\section*{Amplitude-modulated order: where do the factors 4/3 and 2/3 come from?}

\textbf{Question.} A collinear magnet orders with moments $m_1\cos(\mathbf Q\cdot\mathbf r)$, where $\mathbf Q$ is incommensurate with the lattice. In mean-field theory, how does $m_1^2$ compare with the squared moment of a ferromagnet or helix, and how do the heat-capacity jumps compare? How do the odd harmonics that square up the wave grow below $T_N$? I would like every step, with numbers for a spin model set on the Gd sites of GdNi$_2$Si$_2$.

\bigskip
\textbf{Answer.} At the same ordering temperature and the same spin, $m_1^2$ is $4/3$ of the equal-moment value to leading order below $T_N$, and the jump is $2/3$ of the equal-moment jump. The third harmonic grows as $(T_N-T)^{3/2}$. The $n$th odd harmonic has a leading term proportional to $(T_N-T)^{n/2}$, unless the coefficient of that term happens to vanish.

\subsection*{1. Premises and conventions}

Spins $S$ (dimensionless operators) sit on a Bravais lattice in zero applied field, with temperature-independent exchange
\begin{equation}
H=-\tfrac12\sum_{i\neq j}J_{ij}\,\mathbf S_i\cdot\mathbf S_j ,\qquad
J(\mathbf q)=\sum_j J_{ij}\cos[\mathbf q\cdot(\mathbf r_j-\mathbf r_i)] .
\end{equation}
Positive $J_{ij}$ favours parallel spins. I write $m_i=\langle S_i^z\rangle/S$ and measure exchange as a temperature,
\begin{equation}
\theta(\mathbf q)=\frac{S(S+1)J(\mathbf q)}{3k_B}.
\end{equation}
The further premises are:
\begin{itemize}
\item Each spin feels the thermal average of its neighbours (mean-field theory).
\item For the wave, all moments lie along one axis $z$, and a single pair $\pm\mathbf Q$ orders.
\item $n\mathbf Q$ is not a reciprocal-lattice vector for any nonzero integer $n$.
\item $\theta(\mathbf Q)$ is the maximum of $\theta(\mathbf q)$, and $\theta(n\mathbf Q)<\theta(\mathbf Q)$ for odd $n\ge3$.
\item The ordered state develops continuously from $m_i=0$.
\end{itemize}

\subsection*{2. Response of one spin}

Let $u=S^z/S$, which takes $2S+1$ equally spaced values from $-1$ to $1$. In the mean field, the energy of site $i$ is $-k_BT\,x_iu$, with
\begin{equation}
x_i=\frac{S^2}{k_BT}\sum_jJ_{ij}m_j .
\end{equation}
With $Z=\sum_u e^{ux}$, the average is $m=d\ln Z/dx$. Odd moments of $u$ vanish at $x=0$, so expanding the logarithm gives
\begin{equation}
m=ax-bx^3+O(x^5),\qquad a=\overline{u^2},\qquad b=\frac{3\,\overline{u^2}^{\,2}-\overline{u^4}}{6},
\end{equation}
where the bar is the unweighted average over the $2S+1$ values. The standard power sums are
\begin{equation}
\overline{u^2}=\frac{S+1}{3S},\qquad
\overline{u^4}=\frac{(S+1)(3S^2+3S-1)}{15S^3},
\end{equation}
and they yield
\begin{equation}
a=\frac{S+1}{3S},\qquad b=\frac{(S+1)(2S^2+2S+1)}{90S^3}.
\end{equation}
Inverting the series gives $x=m/a+(b/a^4)m^3+O(m^5)$; substituting this back cancels the cubic terms.

A component $A\cos(\mathbf q\cdot\mathbf r_j)$ of $m_j$ contributes $S^2J(\mathbf q)A\cos(\mathbf q\cdot\mathbf r_i)/(k_BT)$ to $x_i$, because $J_{ij}$ is even in $\mathbf r_j-\mathbf r_i$. Since $S^2J(\mathbf q)=k_B\theta(\mathbf q)/a$, this contribution is $\theta(\mathbf q)/(aT)$ times the component. Write $(\theta m)_i$ for the result of multiplying each Fourier component of $m_i$ by its $\theta(\mathbf q)$. Then $x_i=(\theta m)_i/(aT)$, and multiplying the inverted series by $aT$ gives
\begin{equation}
(\theta m)_i=T\left[m_i+\beta m_i^3+O(m_i^5)\right],\qquad
\beta=\frac{b}{a^3}=\frac{3(2S^2+2S+1)}{10(S+1)^2}.
\label{eq:state}
\end{equation}
For $S=1/2$, $a=1$ and $\beta=1/3$.

To linear order, a component $\mathbf q$ can appear when $T=\theta(\mathbf q)$. On cooling, the largest value is reached first, so $T_N=\theta(\mathbf Q)$.

\subsection*{3. Equal-moment reference}

For a helix, $\mathbf m_i=m(\cos\mathbf Q\cdot\mathbf r_i,\sin\mathbf Q\cdot\mathbf r_i,0)$. The molecular field is parallel to $\mathbf m_i$ and has the same strength at every site, so the one-spin response applies along the local direction:
\begin{equation}
T_Nm=T(m+\beta m^3)+O(m^5)\quad\Rightarrow\quad
m_{\rm eq}^2\simeq\frac{T_N-T}{\beta T}.
\label{eq:equal}
\end{equation}
Here and below, $\simeq$ means equality to leading order in $T_N-T$. A ferromagnet obeys the same equation, with $\mathbf Q=0$ and $T_N$ replaced by its ordering temperature $\theta(0)$. The comparison is made at equal ordering temperatures.

\subsection*{4. The amplitude-modulated wave}

Let $\varphi_i=\mathbf Q\cdot\mathbf r_i$ and
\begin{equation}
m_i=m_1\cos\varphi_i+m_3\cos3\varphi_i+m_5\cos5\varphi_i+\dots
\end{equation}
Even harmonics can be left out because \eqref{eq:state} is odd in $m_i$: products of an odd number of odd harmonics contain odd harmonics alone. Incommensurability makes the lattice average of $\cos n\varphi_i$ vanish for every nonzero integer $n$. Different harmonics are therefore orthogonal, and their coefficients in \eqref{eq:state} can be equated separately.

The cubic term supplies
\begin{equation}
\cos^3\varphi=\tfrac34\cos\varphi+\tfrac14\cos3\varphi .
\label{eq:cube}
\end{equation}
The coefficient of $\cos\varphi$ is then
\begin{equation}
T_Nm_1=T\left(m_1+\tfrac34\beta m_1^3\right)+O(m_1^5).
\end{equation}
The feedback of $m_3$ enters through $m_1^2m_3$. The next equation shows that $m_3$ is of order $m_1^3$, so this feedback belongs to the $O(m_1^5)$ remainder. Dividing by $m_1\neq0$,
\begin{equation}
\boxed{\,m_1^2\simeq\frac{4(T_N-T)}{3\beta T}=\frac43\,m_{\rm eq}^2\,}
\label{eq:m1}
\end{equation}
The crest of the wave is larger than the equal moment, but the mean square moment is $m_1^2/2\simeq\tfrac23m_{\rm eq}^2$.

\subsection*{5. Squaring up}

The coefficient of $\cos3\varphi$ in \eqref{eq:state} is, to order $m_1^3$,
\begin{equation}
\theta(3\mathbf Q)m_3=T\left(m_3+\tfrac14\beta m_1^3\right),
\end{equation}
so that
\begin{equation}
\boxed{\,m_3\simeq-\frac{\beta T\,m_1^3}{4[T-\theta(3\mathbf Q)]}\,}
\label{eq:m3}
\end{equation}
For $S=1/2$, the prefactor $\beta/4$ is $1/12$. Inserting \eqref{eq:m1} and setting $T=T_N$ in the smooth factors gives
\begin{equation}
m_3\simeq-\frac{2}{3\sqrt{3\beta}}\,\frac{T_N}{T_N-\theta(3\mathbf Q)}\left(\frac{T_N-T}{T_N}\right)^{3/2}.
\end{equation}
For $m_1>0$ this is negative, because $\theta(3\mathbf Q)<T_N$. At the crest, $\varphi=0$, the moment is $m_1-|m_3|$. At the node, $\varphi=\pi/2$, the slope with respect to $\varphi$ has magnitude $m_1+3|m_3|$. The third harmonic thus lowers the crests and steepens the nodes: the wave squares up.

\textbf{Higher harmonics.} Solve \eqref{eq:state}, with its higher odd powers restored, order by order in $m_1$. A product of harmonics $n_1,\dots,n_p$ contains $\cos n\varphi$ only if $n=\pm n_1\pm\dots\pm n_p$, hence $n\le n_1+\dots+n_p$. If each factor $m_{n_k}$ is of order $m_1^{n_k}$ or smaller, the source of harmonic $n$ is of order $m_1^n$ or smaller. The linear part of its equation is $[T-\theta(n\mathbf Q)]m_n$. Its bracket is positive close enough to $T_N$ for each fixed $n$, so the equation can be solved for $m_n$, and the ordering reproduces itself:
\begin{equation}
m_n=c_nm_1^n+O(m_1^{n+2}),\qquad m_1^n\propto(T_N-T)^{n/2}.
\end{equation}

The coefficient $c_n$ can vanish for $n\ge5$, as $S=1/2$ shows. There $x=\operatorname{artanh}m=m+m^3/3+m^5/5+\dots$, and the $\cos5\varphi$ parts of $\cos^2\varphi\cos3\varphi$ and $\cos^5\varphi$ are $1/4$ and $1/16$. Hence
\begin{equation}
[\theta(5\mathbf Q)-T]m_5\simeq T\left(\tfrac14m_1^2m_3+\tfrac1{80}m_1^5\right),
\end{equation}
and with \eqref{eq:m3}
\begin{equation}
m_5\simeq\frac{T\,m_1^5}{T-\theta(5\mathbf Q)}\left\{\frac{T}{48[T-\theta(3\mathbf Q)]}-\frac1{80}\right\}.
\label{eq:m5}
\end{equation}
At $T_N$ the brace is zero if $\theta(3\mathbf Q)=-\tfrac23T_N$. In that case $m_5$ starts at a higher power than $(T_N-T)^{5/2}$.

\subsection*{6. Heat-capacity jump}

The mean-field energy per spin is
\begin{equation}
E=-\frac{S^2}{2}\Big\langle m_i\sum_jJ_{ij}m_j\Big\rangle_i
=-\frac{k_B}{2a}\big\langle m_i(\theta m)_i\big\rangle_i ,
\end{equation}
where $\langle\dots\rangle_i$ averages over sites, and the factor $1/2$ counts each pair once. For the helix, the products are scalar products of vectors. Since $\langle\cos^2\varphi_i\rangle_i=1/2$,
\begin{equation}
E_{\rm wave}=-\frac{k_BT_N}{4a}m_1^2+O(m_1^6),\qquad
E_{\rm eq}=-\frac{k_BT_N}{2a}m_{\rm eq}^2 .
\end{equation}
The remainder comes from $m_3^2$ and higher harmonics. It is of order $(T_N-T)^3$, so its temperature derivative vanishes at $T_N$.

Above $T_N$, the magnetic energy and heat capacity are zero in this theory. Just below, \eqref{eq:equal} and \eqref{eq:m1} give
\begin{equation}
\frac{dm_{\rm eq}^2}{dT}=-\frac1{\beta T_N},\qquad
\frac{dm_1^2}{dT}=-\frac4{3\beta T_N}.
\end{equation}
With $C=dE/dT$, the jumps per spin are
\begin{equation}
\Delta C_{\rm eq}=\frac{k_B}{2a\beta}=\frac{5S(S+1)}{2S^2+2S+1}\,k_B,
\label{eq:jumpeq}
\end{equation}
\begin{equation}
\boxed{\,\Delta C_{\rm wave}=\frac{k_B}{3a\beta}=\frac23\,\Delta C_{\rm eq}\,}
\label{eq:jumpwave}
\end{equation}
The factor $2/3$ is the product of $4/3$ from the amplitude and $1/2$ from the site average of $\cos^2\varphi$.

The jumps also show why the common axis had to be a premise. Let $\delta F$ be the free energy per spin measured from the paramagnetic solution. It obeys $d^2\delta F/dT^2=-C/T$, and $\delta F$ and its first derivative vanish at $T_N$. Integrating twice gives
\begin{equation}
\delta F\simeq-\frac{\Delta C}{2T_N}(T_N-T)^2 .
\end{equation}
For the isotropic exchange used here, the helix with the same $\mathbf Q$ therefore has the lower free energy just below $T_N$. The wave is the solution with the moments held to one axis.

\subsection*{7. Numbers for a model on the Gd sites of GdNi$_2$Si$_2$}

Take a model in which each Gd site carries an assumed spin $S=3.5$, the other sites carry no moment, and the Gd sites form a Bravais lattice. The ordering temperature $T_N=15\ \mathrm{K}$ and the third-harmonic exchange temperature $\theta(3\mathbf Q)=5\ \mathrm{K}$ are also assumed. The results belong to this model and are not measured properties of the compound.

Equation \eqref{eq:state} gives $\beta=0.481$. At $T=14.5\ \mathrm{K}$, the leading-order formulas \eqref{eq:equal}, \eqref{eq:m1} and \eqref{eq:m3} give
\begin{equation}
m_{\rm eq}=0.268,\qquad m_1=0.309,\qquad m_3=-0.0054.
\end{equation}
The third harmonic has 1.8\% of the amplitude of the first. It lowers the crest from $0.309$ to $0.304$, in units of the saturated moment.

Below $T_N$, the squared amplitude of the wave lies above the squared equal moment, while the mean square moment of the wave lies below it. The figure shows these three quantities from the leading-order formulas \eqref{eq:equal} and \eqref{eq:m1} against $T_N-T$, with $S=3.5$ and $T_N=15\ \mathrm{K}$ held fixed. All three start from zero at $T_N$, and their ratios to the squared equal moment stay at $4/3$ for the amplitude and $2/3$ for the site average.

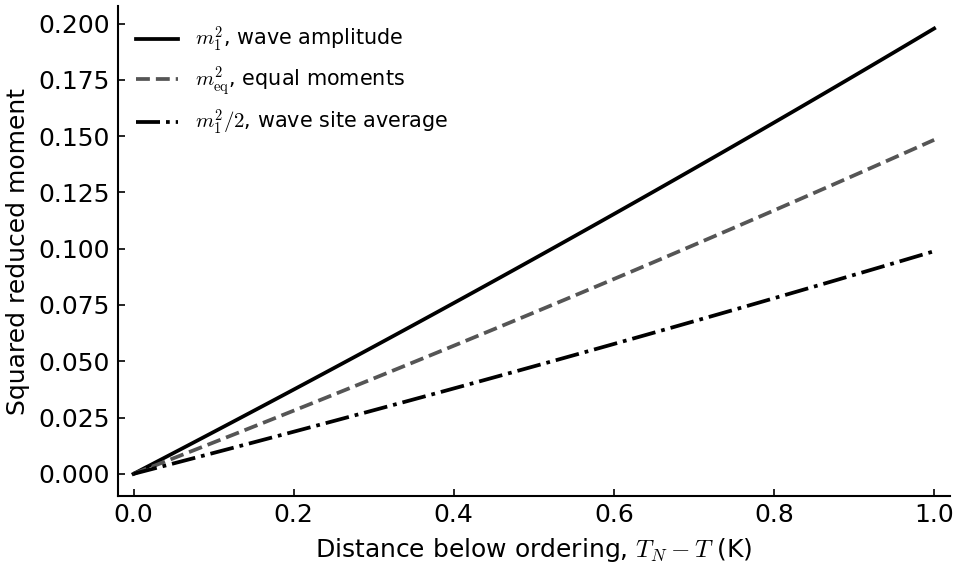

Per mole of Gd spins, \eqref{eq:jumpeq} and \eqref{eq:jumpwave} give
\begin{equation}
\Delta C_{\rm eq}=20.1\ \mathrm{J\,mol^{-1}\,K^{-1}},\qquad
\Delta C_{\rm wave}=13.4\ \mathrm{J\,mol^{-1}\,K^{-1}}.
\end{equation}
These jumps depend on $S$ but not on the assumed temperatures. In this model, the amplitude-modulated wave has a jump smaller by $6.72\ \mathrm{J\,mol^{-1}\,K^{-1}}$ than the equal-moment structure.